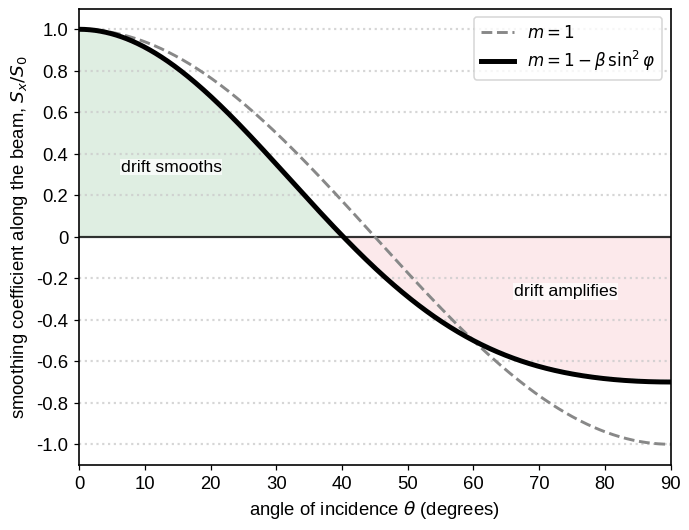

An ion beam drives atoms downbeam along a faintly rippled amorphous solid. In this model of the drift alone, $m$ scales the displacement per ion at local incidence angle $\varphi$. For long ripples along the beam,

$$\frac{S_x}{S_0}=\frac{d}{d\theta}(m\sin\theta\cos\theta)=m\cos2\theta+\tfrac12m'\sin2\theta .$$

**1. What is $\beta$, judging by the right-hand edge?**

At $90^\circ$ the $m'$ term vanishes, leaving $-m=-(1-\beta)$. The vertical gap between the two curves there is therefore $\beta$ itself: about 0.3.

**2. Can a second reading check this?**

Go to the angle where the dashed curve crosses zero. There $\cos2\theta=0$, so the black curve shows only the slope of $m$: its height is $m'/2=-\beta/2$. Doubling its depth below zero gives the same $\beta$. The edge tested the value of $m$; this tests how $m$ changes with angle.

**3. Where, apart from $\theta=0$, would a reading reveal nothing about $\beta$?**

Where the curves cross. The angle dependence removes a current proportional to $\beta\sin^3\theta\cos\theta$, and $S_x$ feels only its derivative. That derivative vanishes when $\tan^2\theta=3$, where the removed current peaks. Since $\beta$ is only a prefactor, every choice of it sends the curve through this same point.